# Mixed-ligand fraction after exchange in a two-ligand precursor

## Problem

A vapour contains the complexes MA₂ and MB₂, which exchange ligands according to

$$\mathrm{MA_2+MB_2\rightleftharpoons 2\,MAB}.$$

The equilibrium constant is $K$, and a fraction $x$ of all ligands is A.

1. Derive the mole fraction $y$ of MAB among the complexes at equilibrium.
2. Find its value at $K=4$, its limits in $K$ and its maximum in $x$.
3. Evaluate it for a mixture of Cu(acac)₂ and Cu(hfac)₂ vapour, where acac is pentane-2,4-dionate and hfac is its 1,1,1,5,5,5-hexafluoro derivative.

## Premises and conventions

- The vapour is an ideal gas mixture at fixed temperature $T$ and total pressure $P$.
- Every metal atom carries two ligands, and every ligand is bound to a metal atom. The complexes are therefore MA₂, MB₂ and MAB, with mole fractions $a$, $b$ and $y$.
- No complex condenses, decomposes or associates.
- $0<x<1$ and $0<K<\infty$.
- $\Delta G^\circ=2\mu^\circ_{\mathrm{AB}}-\mu^\circ_{\mathrm{AA}}-\mu^\circ_{\mathrm{BB}}$ is the standard Gibbs energy of the exchange as written, with two moles of MAB formed. The subscripts name the two ligands of each complex.

## Solution

### Step 1. Ligand balance

The mole fractions add up to one:

$$a+b+y=1.$$

One mole of complexes holds two moles of ligands. Of these, $2a+y$ moles are A, so that

$$x=\frac{2a+y}{2}=a+\frac y2 .$$

The two balances give

$$a=x-\frac y2,\qquad b=1-x-\frac y2. \tag{1}$$

Let $m=\min(x,1-x)$. Since $a$ and $b$ cannot be negative, $0\le y\le 2m$.

### Step 2. Equilibrium condition

Put $y=2s$, so that $a=x-s$ and $b=1-x-s$. The exchange conserves the number of molecules, so the Gibbs energy can be taken per mole of complexes. With the ideal-gas chemical potentials $\mu_i=\mu_i^\circ+RT\ln(z_iP/P^\circ)$, where $z_i$ is the mole fraction of species $i$ and $P^\circ$ the standard pressure, it is

$$g(s)=g_0+s\,\Delta G^\circ+RT\left(a\ln a+b\ln b+y\ln y\right).$$

The term $g_0=x\mu^\circ_{\mathrm{AA}}+(1-x)\mu^\circ_{\mathrm{BB}}+RT\ln(P/P^\circ)$ does not depend on $s$, because the mole fractions add up to one.

With $da/ds=db/ds=-1$ and $dy/ds=2$,

$$\frac{dg}{ds}=\Delta G^\circ+RT\left[-(\ln a+1)-(\ln b+1)+2(\ln y+1)\right]
=\Delta G^\circ+RT\ln\frac{y^2}{ab}.$$

As $s$ rises from 0 to $m$, $y$ grows while $a$ and $b$ shrink. The derivative therefore increases strictly, from $-\infty$ to $+\infty$. It has one zero, and $g$ has its minimum there. The equilibrium condition is

$$\frac{y^2}{ab}=K,\qquad K=\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{2}$$

The total pressure has dropped out, because two molecules react to form two.

### Step 3. Quadratic equation for $y$

Inserting (1) into (2) gives

$$y^2=K\left(x-\frac y2\right)\left(1-x-\frac y2\right)
=K\left[x(1-x)-\frac y2+\frac{y^2}{4}\right].$$

Multiply by $4/K$ and collect the terms. With $q=x(1-x)$ and $c=4/K-1$,

$$c\,y^2+2y-4q=0. \tag{3}$$

### Step 4. Solution and choice of root

For $c\ne0$ the roots are

$$y_\pm=\frac{-1\pm\sqrt D}{c},\qquad D=1+4qc.$$

Since $1-4q=(1-2x)^2$,

$$D=(1-2x)^2+\frac{16q}{K}>(1-2x)^2\ge0, \tag{4}$$

and both roots are real. Multiplying numerator and denominator by $1\pm\sqrt D$ and using $D-1=4qc$ gives

$$y_\pm=\frac{4q}{1\pm\sqrt D}.$$

The bounds on $y$ select the root. By (4), $\sqrt D>|1-2x|=1-2m$, and $q=m(1-m)$.

- **Upper sign.** Here $1+\sqrt D>2(1-m)$, hence $0<y_+<2m$. This root is admissible.
- **Lower sign, $K<4$.** Here $c>0$ and $\sqrt D>1$, hence $y_-<0$. This root is rejected.
- **Lower sign, $K>4$.** Here $c<0$ and $0<1-\sqrt D<2m$, hence $y_->2(1-m)\ge 2m$. This root is rejected.

For $c=0$, equation (3) is linear and gives $y=2q$. The expression for $y_+$ has the same value, since then $D=1$. For every $K$ in the stated range, therefore,

$$\boxed{\,y=\frac{4x(1-x)}{1+\sqrt{1+4x(1-x)\left(\dfrac4K-1\right)}}\,} \tag{5}$$

### Step 5. Value at $K=4$, limits and maximum

**Random ligands.** At $K=4$ the square root equals 1 and

$$y=2x(1-x).$$

This is the distribution obtained when each of the two ligand sites is filled independently, with probability $x$ for A. The probabilities are then $a=x^2$ and $b=(1-x)^2$, and the two orders AB and BA together give $y=2x(1-x)$. Their quotient $y^2/(ab)$ is 4, in agreement with (2).

**Dependence on $K$.** At fixed $x$, $D$ falls as $K$ rises, so $y$ increases with $K$. For $K\to0$, $D\to\infty$ and $y\to0$. For $K\to\infty$, $\sqrt D\to1-2m$ and

$$y\to\frac{4m(1-m)}{2(1-m)}=2m .$$

In this limit the scarcer ligand is bound entirely in MAB.

**Dependence on $x$.** Differentiating (3) with respect to $q$ at fixed $K$ gives $2(cy+1)\,dy/dq=4$. On the admissible root $cy+1=\sqrt D$, so that

$$\frac{dy}{dq}=\frac{2}{\sqrt D}>0 .$$

Thus $y$ is largest where $q=x(1-x)$ is largest, at $x=1/2$. There $D=4/K$ and

$$y_{\max}=\frac{1}{1+2/\sqrt K}=\frac{\sqrt K}{\sqrt K+2}.$$

Every curve peaks at $x=1/2$, and the peak changes from a broad, low top at small $K$ to a high, narrow one at large $K$. Plotted is $y$ from (5) against $x$, with $K$ held fixed along each curve and raised tenfold from one curve to the next. The curve for $K=4$ is the parabola of random placement.

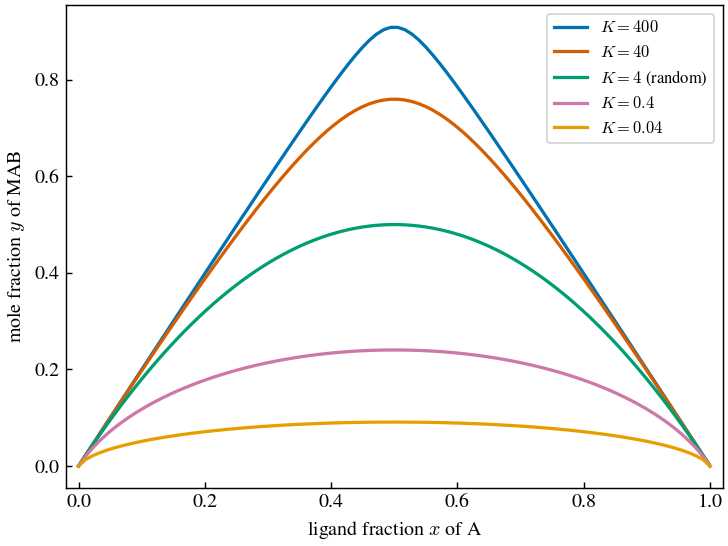

### Step 6. Numerical illustration

Let A be acac and B be hfac. Before exchange, the vapour at 420 K contains Cu(acac)₂ at 4 Pa and Cu(hfac)₂ at 6 Pa. The exchange Gibbs energy is an assumed model parameter, $\Delta G^\circ=$ −10 kJ/mol, so the results below belong to the model.

**Ligand fraction.** Both complexes carry two ligands, so $x$ is the initial share of Cu(acac)₂ in the total pressure:

$$x=\frac{p_{\mathrm{AA}}}{p_{\mathrm{AA}}+p_{\mathrm{BB}}},$$

which gives $x=$ 0.400.

**Equilibrium constant.** Equation (2) gives $K=$ 17.5. This exceeds 4, so the model favours the mixed complex beyond random placement.

**Mixed fraction.** The quantity under the square root is $D=$ 0.259, and (5) gives

**$y=$ 0.636.**

Random placement at the same $x$ would give 0.480.

**Remaining complexes.** From (1), $a=$ 0.0819 and $b=$ 0.282. Multiplying the mole fractions by the unchanged total pressure of 10 Pa gives the partial pressures:

| Complex | Before exchange (Pa) | At equilibrium (Pa) |
|---|---:|---:|
| Cu(acac)₂ | 4 | 0.819 |
| Cu(hfac)₂ | 6 | 2.82 |
| Cu(acac)(hfac) | 0 | 6.36 |

**Check.** The equilibrium fractions give $y^2/(ab)=$ 17.5, which reproduces $K$. The share of all acac ligands that is bound in the mixed complex is $y/(2x)$, or 79.5 %.